# Activation volume from the pressure dependence of diffusivity

Dear colleague,

The slope of $\ln D$ against pressure, multiplied by $-kT$, is not yet the activation volume. Pressure also shortens the jump of the antimony atom and changes its attempt frequency, and both effects enter the slope. For your antimony anneals in silicon I derive the relation

$$V=-kT\left(\frac{\partial\ln D}{\partial p}\right)_T+kT\,K\left(\gamma-\frac23\right),$$

and then apply it to a set of readings at 1133 K.

## Symbols and premises

Here $k$ is Boltzmann's constant, $h$ is Planck's constant, $T$ the absolute temperature and $p$ the hydrostatic pressure. Energies and volumes are counted per jump event, not per mole. The cubic lattice parameter is $a$. The diamond structure has eight atoms in the cubic cell, so the volume per atom is $\Omega=a^3/8$. Frequencies are in cycles per unit time. A logarithm of a quantity with a unit means the logarithm of its ratio to a fixed unit.

Two properties of the host are defined by

$$K=-\left(\frac{\partial\ln\Omega}{\partial p}\right)_T,\qquad \gamma=-\left(\frac{\partial\ln\nu}{\partial\ln\Omega}\right)_T .$$

The first is the isothermal compressibility. The second is the Grüneisen parameter of the attempt frequency $\nu$, which belongs to one mode and is not an average over the phonon spectrum.

The premises are these:

1. Antimony sits on lattice sites and moves by exchange with a vacancy on one of its four neighbouring sites.
2. The vacancies are in equilibrium with the surface at the pressure and temperature of the anneal, and the probability that a given neighbouring site is vacant is small.
3. Forming the vacancy beside antimony and making the jump exchange no electron with the rest of the crystal. The Fermi level therefore does not enter the free energy of the event.
4. The jump rate follows classical transition-state theory without recrossing, and the initial motion along the jump path is one separable harmonic mode.
5. The crystal is macroscopic and stays cubic under pressure, so $a$ and $\nu$ are functions of its $p$ and $T$.
6. The correlation factor $f$, defined below, does not depend on pressure.

## From single jumps to the diffusion coefficient

Put the antimony atom at the origin. Its four neighbours on one sublattice are at

$$\frac a4(1,1,1),\quad \frac a4(1,-1,-1),\quad \frac a4(-1,1,-1),\quad \frac a4(-1,-1,1).$$

On the other sublattice all signs are reversed. In either case each jump has $x_i^2=a^2/16$, and the four vectors add to zero.

After $n$ jumps the mean square displacement along $x$ is

$$\langle x^2\rangle=\sum_i\langle x_i^2\rangle+2\sum_{i<j}\langle x_ix_j\rangle .$$

If each new direction were independent of the earlier ones, the second sum would vanish, because the four possible vectors average to zero. A vacancy that has just exchanged with the antimony atom is still beside it, so successive directions are correlated. The factor $f$ is defined as the long-time ratio of the full right-hand side to its first sum.

Let $P$ be the probability that a given neighbouring site is vacant, and $w$ the rate of exchange with a vacancy once it is there. With four neighbours, the mean number of jumps in time $t$ is $4Pwt$. Hence

$$\langle x^2\rangle=f\,(4Pwt)\,\frac{a^2}{16}=\frac{f a^2Pwt}{4}.$$

The definition $\langle x^2\rangle=2Dt$ gives

$$D=\frac f8\,a^2Pw .$$

The factor $a^2$ is thus the square of a real length in the compressed crystal. This matters again when we come to how you measure depth.

## The free energy and the attempt frequency

Consider three states of a crystal that contains the same atoms throughout:

- State 0 has antimony with all four neighbours present. Its Gibbs free energy is $G_0$.
- State 1 has a vacancy on a chosen neighbouring site. The removed silicon atom sits at a kink site on the surface. The free energy is $G_1$.
- State s has the antimony atom held at the saddle between its old site and the vacancy. The free energy is $G_s$, and it contains no contribution from motion along the jump path.

The chosen site is occupied or vacant with statistical weights $1$ and $\exp[-(G_1-G_0)/kT]$. Since the probability of a vacancy is small, to leading order

$$P=\exp\left(-\frac{G_1-G_0}{kT}\right).$$

Transition-state theory gives the exchange rate

$$w=\frac{kT}{h}\exp\left(-\frac{G_s-G_1}{kT}\right).$$

State 1 still contains the mode along the jump path. For a classical harmonic mode with mass $M$, coordinate $q$ and momentum $P_q$, the partition function is

$$\frac1h\int_{-\infty}^{\infty}e^{-P_q^2/2MkT}\,dP_q\int_{-\infty}^{\infty}e^{-M(2\pi\nu)^2q^2/2kT}\,dq .$$

The two Gaussian integrals are $\sqrt{2\pi MkT}$ and $\sqrt{2\pi kT/[M(2\pi\nu)^2]}$. Their product is $kT/\nu$, so the partition function is $kT/(h\nu)$. The mode contributes the free energy

$$g_\nu=-kT\ln\frac{kT}{h\nu}.$$

Write $G_1=G_1'+g_\nu$, where $G_1'$ is the free energy of state 1 without this mode. Then

$$w=\frac{kT}{h}\,e^{g_\nu/kT}\exp\left(-\frac{G_s-G_1'}{kT}\right)
=\nu\exp\left(-\frac{G_s-G_1'}{kT}\right),$$

because $e^{g_\nu/kT}=h\nu/(kT)$. The attempt frequency has appeared, and with it a definite convention for the migration free energy: the mode along the path is left out of both states that are compared.

Multiply $P$ by $w$ and define

$$G=(G_1-G_0)+(G_s-G_1').$$

The diffusion coefficient becomes

$$D=\frac f8\,a^2\nu\exp\left(-\frac{G}{kT}\right).$$

This is the form $D\propto a^2\nu\exp(-G/kT)$ from which the pressure derivative is taken.

## The pressure derivative

The activation volume is defined by

$$V=\left(\frac{\partial G}{\partial p}\right)_T .$$

It is a volume because the Gibbs free energy of each state obeys $(\partial G_i/\partial p)_T=V_i$, where $V_i$ is the volume of the crystal in that state. The definition of $G$ splits $V$ into two parts:

$$V=V_{\mathrm v}+V_{\mathrm m},\qquad
V_{\mathrm v}=\left(\frac{\partial(G_1-G_0)}{\partial p}\right)_T,\qquad
V_{\mathrm m}=\left(\frac{\partial(G_s-G_1')}{\partial p}\right)_T .$$

The first part belongs to forming the vacancy beside antimony, and the second to the jump.

Take the logarithm of $D$:

$$\ln D=\ln\frac f8+2\ln a+\ln\nu-\frac{G}{kT}.$$

Differentiate with respect to $p$ at fixed $T$, one term at a time.

**Correlation factor.** By premise 6 the first term does not change.

**Jump length.** From $\Omega=a^3/8$ it follows that $\ln a=\tfrac13\ln\Omega+\ln2$. Therefore

$$\left(\frac{\partial\,2\ln a}{\partial p}\right)_T=\frac23\left(\frac{\partial\ln\Omega}{\partial p}\right)_T=-\frac23K .$$

**Attempt frequency.** Since $\nu$ depends on pressure through $\Omega$ at fixed temperature, the chain rule gives

$$\left(\frac{\partial\ln\nu}{\partial p}\right)_T
=\left(\frac{\partial\ln\nu}{\partial\ln\Omega}\right)_T\left(\frac{\partial\ln\Omega}{\partial p}\right)_T
=(-\gamma)(-K)=\gamma K .$$

**Free energy.** At fixed temperature the last term gives $-V/(kT)$.

The sum is

$$\left(\frac{\partial\ln D}{\partial p}\right)_T=-\frac23K+\gamma K-\frac{V}{kT}.$$

Multiply by $-kT$ and solve for $V$:

$$\boxed{V=-kT\left(\frac{\partial\ln D}{\partial p}\right)_T+kT\,K\left(\gamma-\frac23\right)}$$

The signs can be read directly. Compression shortens the jump, which lowers $D$ even if $V=0$. For positive $\gamma$ it also raises the attempt frequency, which raises $D$. The two effects cancel at $\gamma=2/3$. Above that value, the slope alone underestimates $V$; below it, the slope alone overestimates $V$.

If you drop premise 6, the term $(\partial\ln f/\partial p)_T$ stays in the sum, and $kT(\partial\ln f/\partial p)_T$ is added to the right-hand side of the result.

If the vacancies do not adjust to the pressure, so that $P$ stays at a fixed value, the factor $\exp[-(G_1-G_0)/kT]$ is replaced by a constant. The same steps then give $V_{\mathrm m}$ in place of $V$. Your anneal must therefore be long enough for premise 2 if you want to quote the sum of both parts.

## What the Grüneisen term means

One could also avoid the attempt frequency altogether. Multiplying the original expressions for $P$ and $w$ gives

$$D=\frac f8\,a^2\,\frac{kT}{h}\exp\left(-\frac{G^\ddagger}{kT}\right),\qquad G^\ddagger=G_s-G_0 .$$

Here the prefactor $kT/h$ does not depend on pressure. With $V^\ddagger=(\partial G^\ddagger/\partial p)_T$, the derivative contains the jump length and the free energy:

$$V^\ddagger=-kT\left(\frac{\partial\ln D}{\partial p}\right)_T-\frac23kT\,K .$$

Comparison with the boxed result yields

$$V=V^\ddagger+\gamma kT\,K .$$

The difference has a direct origin. From the definitions, $G=G^\ddagger+g_\nu$, and

$$\left(\frac{\partial g_\nu}{\partial p}\right)_T=kT\left(\frac{\partial\ln\nu}{\partial p}\right)_T=\gamma kT\,K .$$

This is the volume that one classical mode contributes to the crystal. $V^\ddagger$ compares a saddle state that lacks one mode with a starting state that has them all. $V$ restores the volume of that mode. Both descriptions give the same $D$, so a quoted activation volume needs its convention beside it. In the rest of this letter I use $V$.

## Which length do you measure?

The diffusion coefficient above uses lengths in the crystal at the anneal pressure. Suppose instead that you release the pressure, cool the sample and then measure the depth profile. Let the lattice parameter during that measurement be $a_{\mathrm r}$, the same for all samples. Assume that unloading and cooling leave every atom on its lattice site and change the crystal by a uniform scaling.

Each depth is then multiplied by $a_{\mathrm r}/a$. A diffusion coefficient is a squared length divided by time, so the value deduced from the recovered profile is

$$D_{\mathrm r}=D\left(\frac{a_{\mathrm r}}{a}\right)^2 .$$

Taking the logarithm and differentiating at fixed anneal temperature gives

$$\left(\frac{\partial\ln D_{\mathrm r}}{\partial p}\right)_T
=\left(\frac{\partial\ln D}{\partial p}\right)_T+\frac23K .$$

Insert this into the boxed result. The terms with $2/3$ cancel:

$$V=-kT\left(\frac{\partial\ln D_{\mathrm r}}{\partial p}\right)_T+\gamma kT\,K .$$

So there are two consistent routes. Either convert each diffusion coefficient to lengths at pressure and use $\gamma-2/3$, or keep the recovered lengths and use $\gamma$. Mixing them shifts $V$ by $\tfrac23kTK$.

## Compressibility and slope from data

For a cubic crystal under a small hydrostatic pressure, the three normal strains have the same value $e$. Hooke's law with the isothermal elastic constants $C_{11}$ and $C_{12}$ reads

$$-p=C_{11}e+2C_{12}e .$$

The relative volume change is $3e$ to first order, hence

$$K=-\frac{3e}{p}=\frac{3}{C_{11}+2C_{12}} .$$

If $V$, $K$ and $\gamma$ are constant over the pressure interval, integration of the pressure derivative gives

$$D(p)=D(0)\exp\left\{-p\left[\frac{V}{kT}-K\left(\gamma-\frac23\right)\right]\right\}.$$

In this model $\ln D$ is a straight line in $p$, and its slope $s$ can be taken from a linear fit.

Let five readings $D_0,\ldots,D_4$ be taken at pressures $i\Delta$, with $i=0,\ldots,4$. Put $y_i=\ln D_i$ and give all five equal weight. Least squares minimises

$$\sum_{i=0}^4(y_i-b-si\Delta)^2 .$$

The derivative with respect to $b$ vanishes for $b=\bar y-2s\Delta$, where $\bar y$ is the mean of the $y_i$. With this value the residuals are $y_i-\bar y-s(i-2)\Delta$. The derivative with respect to $s$ then gives

$$s=\frac{\sum_i(i-2)y_i}{\Delta\sum_i(i-2)^2}
=\frac{2\ln(D_4/D_0)+\ln(D_3/D_1)}{10\,\Delta}.$$

The mean drops out because the numbers $i-2$ add to zero.

## Antimony in silicon at 1133 K

The readings in this illustration are made up. They refer to lengths at the anneal pressure, so the boxed formula applies without conversion.

| Pressure (GPa) | $D$ (Å²/s) |
|---:|---:|
| 0 | 0.120 |
| 1.0 | 0.111 |
| 2.0 | 0.103 |
| 3.0 | 0.0953 |
| 4.0 | 0.0882 |

The fit gives $s$ = −0.0768 GPa⁻¹. The thermal energy is $kT$ = 97.6 meV. The contribution of the slope to the activation volume is therefore

$-kTs$ = 1.20 Å³.

For the compressibility I use the compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018), listed without a temperature. The model assumes that they serve as isothermal constants at 1133 K and that $K$ stays fixed over the pressure interval. They give

$K$ = 0.0102 GPa⁻¹.

For the attempt frequency I take an assumed Grüneisen parameter $\gamma$ = 1.0. The correction is

$kTK(\gamma-2/3)$ = 0.0533 Å³,

which is positive and less than a tenth of the final activation volume. Adding the two contributions gives

**$V$ = 1.26 Å³ per jump event.**

Equivalently, $G$ rises by 7.83 meV for each GPa. This is the model's value for the made-up readings, not a measured property of antimony in silicon.

The formula also tells you where care is needed. A change of $\gamma$ by one unit changes $V$ by $kTK$ = 0.160 Å³. If the tabulated values had been deduced from recovered profiles instead, the same slope would give a $V$ larger by $\tfrac23kTK$ = 0.107 Å³, that is, 1.36 Å³. In this example that choice of length changes the answer by more than the whole correction $kTK(\gamma-2/3)$, so please record beside each diffusion coefficient the state in which its depth scale was measured.

The line for lengths at the anneal pressure crosses the level of the slope alone, $-kTs$, at $\gamma=2/3$. The figure shows $V$ against $\gamma$ for the two ways of measuring depth, with $T$ = 1133 K, $s$ = −0.0768 GPa⁻¹ and $K$ = 0.0102 GPa⁻¹ held fixed. The line for recovered lengths runs parallel to the first and starts from the level of the slope alone at $\gamma=0$.

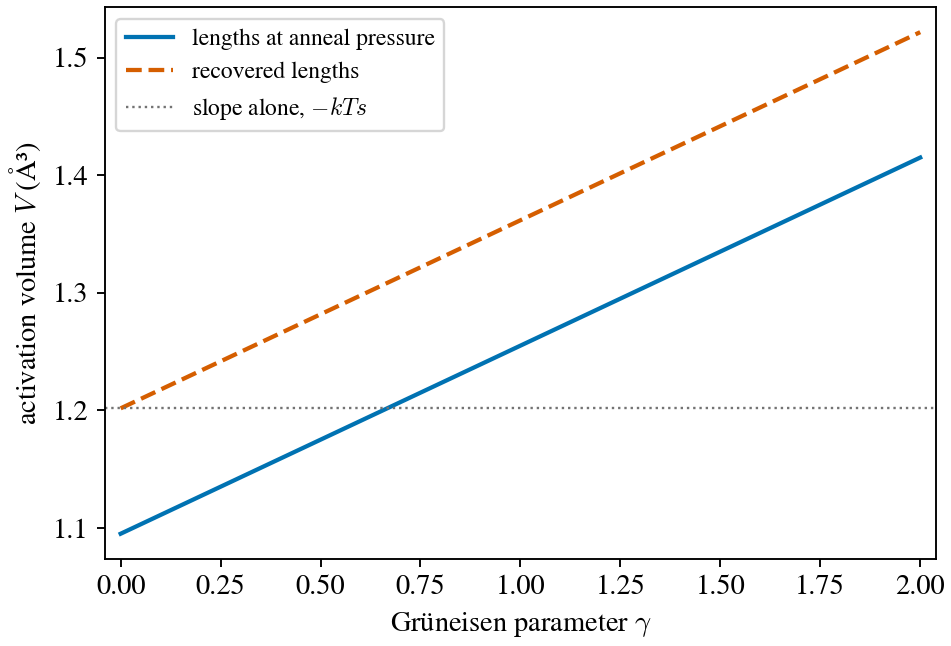

